**Volume collapse between two ionic states: from the two-state free energy to spin crossover in (Mg,Fe)O**

Consider a crystal in which each active ion is in one of two states, A or B, while the lattice type stays the same. State B has the smaller volume. Let x be the fraction of active ions in B. All extensive quantities are counted per active ion, k is the Boltzmann constant, and P is positive in compression. The differences ΔE, ΔS and ΔV mean "B minus A". They are taken as independent of P, T and x, with ΔV < 0. The Gibbs energy G is measured from that of the crystal with every ion in A, and the abbreviation

g = ΔE − TΔS + PΔV

is used throughout. The fraction x is not conserved, because ions can change state, so equilibrium at given P and T is the global minimum of G over x.

**Problem 1. The free energy**

The active ions occupy a fraction y of the sites of a sublattice at random. Each site has z nearest neighbours on that sublattice. A neighbouring pair of active ions in unlike states costs an energy J > 0 relative to a like pair. Treat the states of different ions as statistically independent and find G(x).

**Solution.** An active ion has on average zy active neighbours. Each pair is shared by two ions, so there are zy/2 pairs per active ion. With independent states, a pair is unlike with probability x(1−x) + (1−x)x = 2x(1−x). The mean pair energy per ion is therefore

(zy/2) · J · 2x(1−x) = W x(1−x), with W = zyJ.

Among N active ions, xN ions in state B can be chosen in N!/[(xN)! ((1−x)N)!] ways. Stirling's formula for large N gives the entropy of this choice per ion as −k[x ln x + (1−x) ln(1−x)]. Adding the energy, internal entropy and volume work of the converted ions gives

G(x) = x g + W x(1−x) + kT[x ln x + (1−x) ln(1−x)].

Two derivatives at fixed P and T are needed below:

G′ = g + W(1−2x) + kT ln[x/(1−x)],

G″ = kT/[x(1−x)] − 2W.

With m = 2x − 1, which runs from −1 (all A) to +1 (all B), the logarithm becomes ln[(1+m)/(1−m)] = 2 artanh m. The condition G′ = 0 then reads

g = W m − 2kT artanh m.  (equation of state)

**Problem 2. The coexistence line and its end**

Show that two phases can coexist only on the line g = 0, and find where this line ends.

**Solution.** The interaction and mixing terms are unchanged when x is replaced by 1−x. Hence

G(x) − G(1−x) = g(2x−1).

If g > 0, every x above 1/2 has a higher G than its mirror point 1−x, so no global minimum lies above 1/2. If g < 0, none lies below 1/2. At x = 1/2 itself G′ = g, so for g ≠ 0 this point is no minimum either.

It remains to exclude two equal minima on the same side. A minimum requires G″ ≥ 0. Since 1/[x(1−x)] grows monotonically away from x = 1/2, the part of each half where G″ > 0 is a single interval reaching to x = 0 or x = 1. A strictly convex function has at most one minimum on an interval, so each half contains at most one. Two equal global minima thus require g = 0.

On g = 0 the equation of state becomes

m = tanh[W m/(2kT)].

The ratio (artanh m)/m rises from 1 at m = 0 without bound as m → 1. A pair of nonzero solutions ±m₀ therefore exists if and only if W/(2kT) > 1. In that case G″(1/2) = 4kT − 2W is negative, so x = 1/2 is a maximum. Because G′ → −∞ at x → 0 and G′ → +∞ at x → 1, the two outer solutions are minima, and by symmetry they are equally deep. For W/(2kT) ≤ 1 the function G is strictly convex and has one minimum. The line of coexistence thus ends at

kTc = W/2,  Pc = −(ΔE − TcΔS)/ΔV,  xc = 1/2.

Along the line, g = 0 gives the slope dP/dT = ΔS/ΔV. The coexisting phases have x = (1 ± m₀)/2, so the volume jumps by m₀ΔV. The mixing entropy is the same in both phases, so the entropy jumps by m₀ΔS. The ratio of the jumps reproduces the slope, as the Clapeyron equation requires.

**Problem 3. Spinodals and hysteresis**

For T < Tc, find the compositions at which a metastable phase loses its local minimum. Find also the largest pressure interval over which both phases are locally stable.

**Solution.** The limit of local stability is G″ = 0, which gives

x(1−x) = kT/(2W).

Since x(1−x) = (1−m²)/4, the two spinodal compositions are m = ±mₛ with

mₛ² = 1 − 2kT/W = 1 − T/Tc.

They merge at m = 0 when T reaches Tc.

Let P₀(T) be the pressure at which g = 0. Then g = −|ΔV|(P − P₀). The equation of state has the slope dg/dm = W − 2kT/(1−m²), which is positive for |m| < mₛ and negative outside. Define

h = W mₛ − 2kT artanh mₛ.

Since g vanishes at m = 0 and rises up to mₛ, h is positive. The A-rich branch starts at m → −1 with g → +∞ and ends at m = −mₛ with g = −h. On compression it therefore survives up to P₀ + h/|ΔV|. By the same argument, the B-rich branch survives on decompression down to P₀ − h/|ΔV|. A crystal that stays in its local minimum until the minimum disappears has a hysteresis loop of width

δP_hyst = 2h/|ΔV|.

**Problem 4. Softening above the critical temperature**

For T > Tc, find the contribution of the conversion A → B to the isothermal compressibility and its largest value on an isotherm.

**Solution.** The volume per active ion is V = V_A(P,T) + xΔV, where V_A is the volume with all ions in A. Differentiating G′(x,P) = 0 along the isotherm gives G″ dx/dP + ΔV = 0, so

dx/dP = −ΔV/G″.

Let Vr be the volume per active ion at x = 1/2 on the isotherm considered, and use this fixed volume to normalise the compressibility. The excess part is

κ_ex = −(ΔV/Vr) dx/dP = ΔV²/(Vr G″).

It is positive for either sign of ΔV. The product x(1−x) is largest at x = 1/2, so G″ has its minimum 4kT − 2W there. The equation of state places this point at g = 0. The peak is therefore

κ_max = ΔV²/[Vr(4kT − 2W)] = ΔV²/[4kVr(T − Tc)].

The line g = 0 continued above Tc is thus the line of greatest softening. Let K₀ be the bulk modulus at this point with x held fixed. Compressibilities add, so the isothermal bulk modulus K at the midpoint obeys

1/K = 1/K₀ + κ_max.

As T approaches Tc from above, κ_max diverges and K goes to zero. The critical point is a limit of mechanical stability against uniform compression.

**Problem 5. The critical isotherm**

Find how the volume departs from its critical value Vc when the pressure is changed at T = Tc.

**Solution.** Set 2kTc = W in the equation of state and use g = ΔV(P − Pc):

ΔV(P − Pc) = W(m − artanh m).

The series artanh m = m + m³/3 + … cancels the linear term. To leading order,

m³ = −3ΔV(P − Pc)/W = 3|ΔV|(P − Pc)/W.

The conversion changes the volume by ΔV(x − 1/2) = mΔV/2. The change of V_A is linear in P − Pc for a finite K₀ and vanishes faster than the cube root. For P > Pc this leaves

V − Vc ≈ −(|ΔV|/2) [3|ΔV|(P − Pc)/W]^(1/3),

with the opposite sign and |P − Pc| in the bracket for P < Pc. Hence |V − Vc| ∝ |P − Pc|^(1/3).

**Problem 6. Spin crossover of Fe²⁺ in a model of (Mg,Fe)O: the continuous case**

Model (Mg,Fe)O as a rock-salt crystal in which a fraction y of the cation sites holds Fe²⁺ and the rest holds Mg²⁺, which has no second state. State A is the high-spin and state B the low-spin configuration of Fe²⁺. The following parameters are assumed, and are taken to be the same for all y:

- ΔE = 0.55 eV and ΔV = −2.0 Å³ per Fe ion
- pair energy J = 10 meV
- volume per cation at the midpoint of the conversion v = 16 Å³
- bulk modulus at fixed spin state, at the midpoint, K₀ = 300 GPa

Describe the conversion at T = 300 K for y = 0.2.

**Solution.** *Entropy.* The octahedral field splits the 3d level into three t₂g and two e_g orbitals. In the high-spin state of six electrons, five parallel spins fill every orbital once, and the sixth electron pairs in one of the three t₂g orbitals. The total spin is 2, which gives 3 orbital choices times 5 spin orientations, or D = 15 states. In the low-spin state all six electrons fill the t₂g orbitals in one way. Take the D states as equally populated and the two configurations as having equal vibrational entropy. Then

ΔS = −k ln D.

*Midpoint pressure.* The condition g = 0 gives

P₀ = (ΔE + kT ln D)/|ΔV| = 49.7 GPa,

and the slope dP₀/dT = k ln D/|ΔV| = 18.7 MPa/K. The slope is positive because the high-spin state has both the larger entropy and the larger volume.

*Type of conversion.* The cation sublattice of rock salt is face-centred cubic, so z = 12. With W = zyJ = 24.0 meV, the critical temperature is

Tc = zyJ/(2k) = 139 K.

This lies below T, so the conversion is continuous.

*Width.* The equation of state at x = 1/10 and x = 9/10 has m = ∓4/5 and 2 artanh(4/5) = ln 9. The pressure interval between these two compositions is

δP = (2kT ln 9 − 8W/5)/|ΔV| = 6.02 GPa.

*Softening.* The volume per Fe ion is Vr = v/y = 80.0 Å³. Problem 4 gives

κ_max = ΔV²/[Vr(4kT − 2W)] = 0.00563 GPa⁻¹.

The midpoint bulk modulus is K = 1/(1/K₀ + κ_max) = 112 GPa, which is 37.2 percent of K₀.

**Problem 7. The same model at higher iron content**

At the same temperature, find the composition at which the conversion becomes critical. Then describe the conversion for y = 0.6.

**Solution.** *Critical composition.* Setting Tc = T in Tc = zyJ/(2k) gives

y* = 2kT/(zJ) = 0.431.

At this temperature the model converts continuously for y < y* and with a volume jump for y > y*.

At y = y* the isotherm is the critical one, and W = 2kT. For a pressure 0.01 GPa above Pc, the cube-root law gives m = 0.193, while the full equation of state gives m = 0.192. With the latter value the conversion contributes a volume change of −|ΔV|m/2 = −0.192 Å³ per Fe ion.

*Beyond the critical composition.* For y = 0.6 the interaction is W = 72.0 meV and Tc = 418 K, above the given temperature. The coexistence line ends at

Pc = (ΔE + kTc ln D)/|ΔV| = 51.9 GPa.

At T = 300 K the transition pressure is still P₀ = 49.7 GPa, because g does not contain W. Solving m = tanh(mTc/T) gives m₀ = 0.811. The low-spin fraction therefore jumps from 0.0947 to 0.905. The volume per cation falls by

y m₀|ΔV| = 0.973 Å³,

or 6.08 percent of v.

*Metastability.* The spinodal value is mₛ = √(1 − T/Tc) = 0.531, which puts the limits of local stability at low-spin fractions 0.235 and 0.765. With h = 7.65 meV, the largest hysteresis width is

δP_hyst = 2h/|ΔV| = 1.23 GPa.

Raising the iron content from y = 0.2 to y = 0.6 thus leaves the midpoint pressure of this model unchanged and turns a continuous conversion with a softened bulk modulus into a discontinuous volume collapse.

The pressure P given by the equation of state is plotted against the low-spin fraction x at T = 300 K for y = 0.2, y* = 0.431 and y = 0.6. It rises steadily at the lowest iron content, becomes level at x = 1/2 on the critical isotherm, and passes through a maximum and a minimum at the highest, with an unstable falling section between them. The horizontal line at P₀ = 49.7 GPa meets the outer branches of this last curve at the two coexisting compositions, x = 0.0947 and x = 0.905.

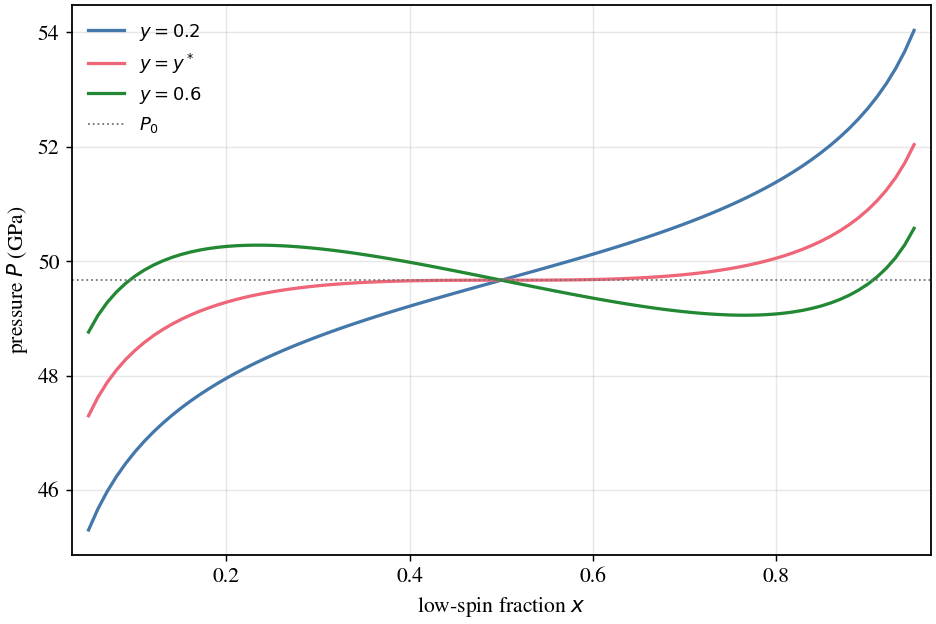

